A stress routine for a plane-wave code is usually checked by finite differences: stretch the cell slightly, recompute, compare. For the projector overlaps under isotropic strain, the unstrained crystal already holds the answer. Apart from a phase that strain leaves alone, the overlap is $B_{lm}=f_l(K)Y_{lm}(\hat{\mathbf K})/\sqrt\Omega$, with $f_l$ the projector's radial transform and $\Omega$ the cell volume. At fixed reduced coordinates, a stretch $\varepsilon$ shortens $K$ by the fraction $\varepsilon$, keeps its direction and enlarges $\Omega$ by $3\varepsilon$, so

$$\frac{d\ln|B_{lm}|}{d\varepsilon}=-\frac32-\frac{d\ln f_l}{d\ln K}.$$

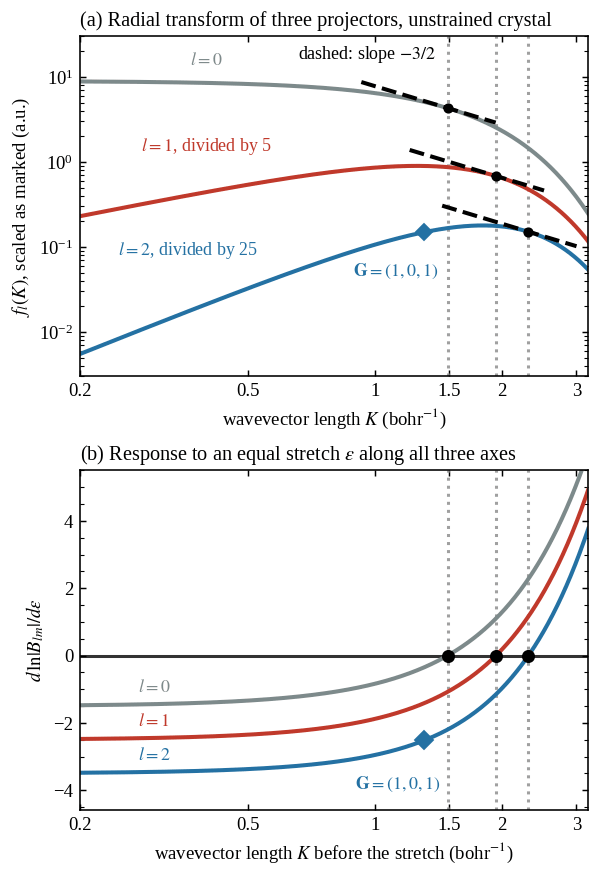

The curves are for model projectors, Gaussians times polynomials, that do not deform with the cell. Take the blue diamond: its height in (b), about $-2.5$, requires a logarithmic slope of $-1.5+2.5=+1$ at the diamond in (a), where the curve is still climbing. Each black dot marks where the slope in (a) exactly offsets the volume term.

This makes the zeros a sharp test of code. If the routine leaves the factor $\Omega^{-1/2}$ undifferentiated, every curve it gives for (b) moves up by $3/2$, and the red and blue zeros leave their dotted lines for the maxima of the same curves in (a). Finite differences of the full overlap still vanish on the dotted lines, so an analytic zero at such a maximum points to the missing normalization.